# Choosing the truncation order of a $1/Z$ expansion

At fixed electron number, a nonrelativistic energy gap can be expanded in falling powers of the nuclear charge $Z$:

$$\Delta E=aZ^2+bZ+c+d/Z+\dots$$

The setting to choose is where to stop. Here one electron moves outside a 36-electron closed core. For 4d-4f, $a=0$, because hydrogenic energies depend only on $n$. Dividing by the leading power makes each further term visible: first a slope, then a curvature.

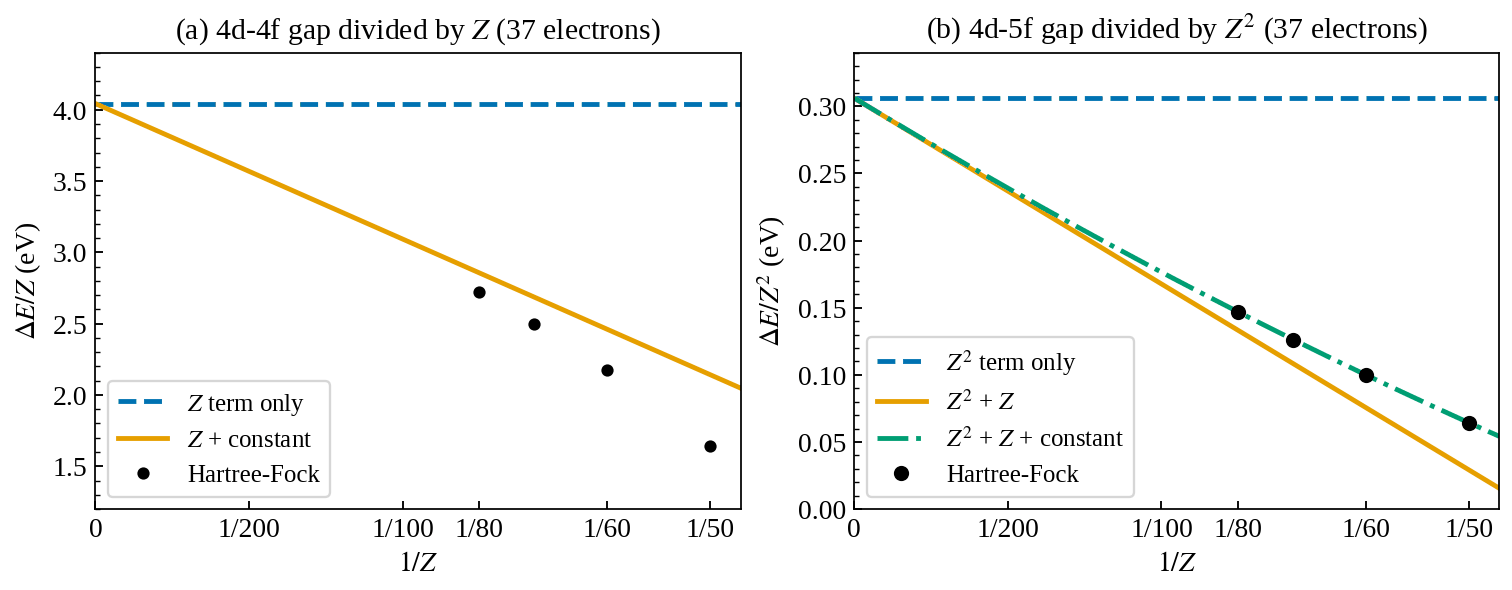

The coefficients come from the limit of very large $Z$, a mathematical limit since relativity is left out. The Hartree-Fock points therefore test the truncation. In (b), follow the curves to $1/50$: the constant supplies the bend that the points require.

Panel (a) also stops at the constant, yet its points fall below the line. Measure the vertical miss at $1/80$ and at $1/50$. If $d/Z$ were the only important omission, the miss in $\Delta E/Z$ would scale as $1/Z^2$ and grow by $(80/50)^2\approx2.6$. The drawn miss grows by more than 3. Adding $d/Z$ alone would thus not repair the expansion over this range; higher terms matter too. The same stopping power can serve one gap well and another poorly.